Worst-case error of nearest-signature library search

Premises and the general bound

A resist line is described by M parameters, such as sidewall angle, critical dimension (CD) and height. Each is measured from a reference value and divided by a fixed scale, which gives a dimensionless vector p. The signature s is the vector of optical channels, likewise measured from the reference line and scaled. We take it to be noise-free and linear, s = Jp, with a constant Jacobian J of full column rank. The largest and smallest singular values of J are σ_max and σ_min > 0, and their ratio is κ = σ_max/σ_min. Lengths are Euclidean, so κ and all distances refer to the chosen scales.

The library holds the signatures of all points whose coordinates are integer multiples of a pitch h. For a true point p, the search returns an entry b with the smallest mismatch D = |J(b − p)|. Let q be an entry nearest to p in parameter space. Each coordinate of q − p has magnitude at most h/2, so |q − p| ≤ (h/2)√M. Since b matches at least as well as q,

σ_min|b − p| ≤ |J(b − p)| ≤ |J(q − p)| ≤ σ_max|q − p|.  (1)

Dividing by σ_min gives the general bound

|b − p| ≤ B = κ(h/2)√M.  (2)

Equality in (2) requires equality at every step. Then p is the centre of a library cube, all of whose corners are nearest entries, and J stretches each vector from p to a corner by σ_max. These vectors lie in the eigenspace of JᵀJ with eigenvalue σ_max² and span the parameter space, so κ = 1. Conversely, for κ = 1 the mismatch is proportional to the distance, the best match is a nearest entry, and a cube centre attains B.

A model with two parameters

A single parameter has κ = 1, so at least two are needed to separate the best match from the nearest entry. Let x be the scaled sidewall angle and y the scaled CD. Assume two channels,

s₁ = x + ny,  s₂ = my,  (3)

where n is a non-negative integer and m > 0. The first channel responds to both parameters and the second to the CD alone.

The entry (ih, jh), with integers i and j, has the signature (kh, mjh), where k = i + nj. Because n is an integer, the pair (k, j) runs over all integer pairs as (i, j) does. The library signatures therefore form a rectangular grid, and the squared mismatch separates:

D² = (kh − x − ny)² + m²(jh − y)².

The two terms are minimised independently. With round(t) denoting an integer nearest to t, the best match has

j = round(y/h),  k = round((x + ny)/h),  i = k − nj.  (4)

The nearest entry has the same j, but its angle index is round(x/h).

Define the rounding remainders u = kh − x − ny and v = jh − y. As the true point varies, they cover the interval from −h/2 to h/2 independently, with either choice admitted at a tie. The parameter error is

b − p = (u − nv, v).  (5)

The CD error is thus at most half a step. It leaves a remainder nv in the first channel, which the search offsets by moving the angle. The angle error reaches (n + 1)h/2 at u = −v = ±h/2, where the CD error is also largest. The worst-case distance is consequently

E = (h/2)√((n + 1)² + 1),  (6)

independent of m.

How often the two entries differ

Let the true point be uniformly distributed over the square |x|, |y| ≤ h/2, whose nearest entry is the origin. By (4), the origin is also the best match when |x + ny| ≤ h/2. At a given y, the values of x that meet both conditions fill a length h − n|y|, as long as this is positive. For n ≥ 2 the length falls to zero at |y| = h/n, which does not lie outside the square, and integration over y gives the area h²/n. The best match is then the nearest entry with probability 1/n.

Comparison with the general bound

For (3), the trace of JᵀJ is σ_max² + σ_min² = 1 + n² + m², and the determinant of J is σ_max σ_min = m. Their quotient is

κ + 1/κ = (1 + n² + m²)/m.

Increasing m at fixed n makes κ arbitrarily large while E stays fixed. A large κ therefore does not by itself imply a large error.

The most demanding test of (2) uses the m that makes κ smallest. Minimising the quotient gives m = √(1 + n²), which we adopt from here on. Then

σ_max² = m(m + n),  σ_min² = m(m − n),  κ = n + √(1 + n²),  (7)

where the last form follows from (m + n)(m − n) = 1. With M = 2 the bound is B = κh/√2, and (6) and (7) give the following values.

n | κ | E/h | B/h | E/B
0 | 1 | 0.707 | 0.707 | 1
1 | 2.41 | 1.12 | 1.71 | 0.655
2 | 4.24 | 1.58 | 3.00 | 0.528
4 | 8.12 | 2.55 | 5.74 | 0.444
16 | 32.0 | 8.51 | 22.6 | 0.376

At n = 0 the model attains the bound. For every n, (7) gives κ ≤ 2n + 1 and (6) gives E > (n + 1)h/2, so

κh/4 < E ≤ κh/√2.  (8)

As n → ∞, E/(κh) → 1/4 and E/B → 1/(2√2). The error in this family grows in proportion to κ. No bound that grows more slowly than κ can therefore hold for all Jacobians.

Where between the two limits in (8) does the worst-case error lie? The plot shows E/h against κ for successive integers n, with M = 2 and m = √(1 + n²): the points start on the general bound at n = 0 and approach the line κ/4 from above. The largest distance to the nearest entry stays at h/√2 throughout, so the growth comes entirely from selecting the entry by its signature.

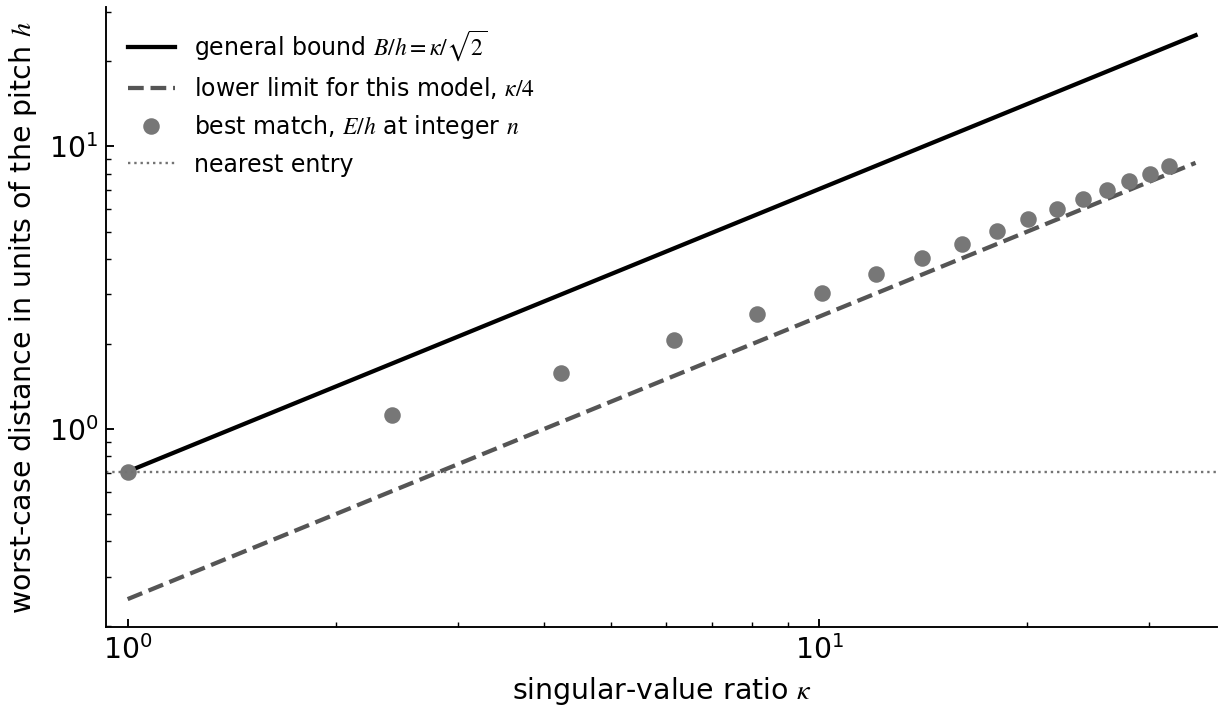

A library of angle, CD and height

Add the scaled height z, with an assumed third channel s₃ = z. The new singular value is 1. It lies between the other two, since σ_min² = m/(m + n) ≤ 1 ≤ σ_max², so κ is unchanged. The height is rounded independently, with an error of at most h/2. For M = 3 the worst case and the bound become

E₃ = (h/2)√((n + 1)² + 2),  B₃ = κ(h/2)√3.  (9)

Assume a model line with reference angle 86°, CD 45 nm and height 100 nm. The assumed scales are 0.5°, 1 nm and 2 nm, and the assumed pitch is h = 1, so the scales are also the library steps. With an assumed coupling n = 4, the model has m = 4.12, σ_max = 5.79, σ_min = 0.712 and κ = 8.12.

Take a true line with angle 86.1°, CD 45.4 nm and height 100.6 nm, so that p = (0.20, 0.40, 0.30). Rounding each coordinate gives q, while (4) and the rounded height give b.

Entry | angle (°) | CD (nm) | height (nm) | scaled distance | mismatch
nearest, q | 86.0 | 45.0 | 100.0 | 0.539 | 2.46
best match, b | 87.0 | 45.0 | 100.0 | 1.87 | 1.69

The best match has the smaller mismatch although it lies two angle steps from the nearest entry. Its angle error is 0.90°, against 0.10° for the nearest entry. The four members of (1) are

1.33 ≤ 1.69 ≤ 2.46 ≤ 3.12.

Over all true points, the distance to the nearest entry is at most 0.866. The distance to the best match reaches E₃ = 2.60, and the general bound is B₃ = 7.03. The worst angle error is 1.25°, whereas (2) alone guarantees 3.52°.

The solution also shows which step to refine. With separate scaled pitches h_x and h_y for angle and CD, the signatures still form a rectangular grid provided that nh_y/h_x is an integer. Equation (5) then holds with |u| ≤ h_x/2 and |v| ≤ h_y/2, and the worst angle error is (h_x + nh_y)/2 in scaled units. In the model, halving the angle step lowers it to 1.125°, while halving the CD step lowers it to 0.75°. Both changes double the density of entries, and the finer CD step gives the smaller worst-case error in the angle.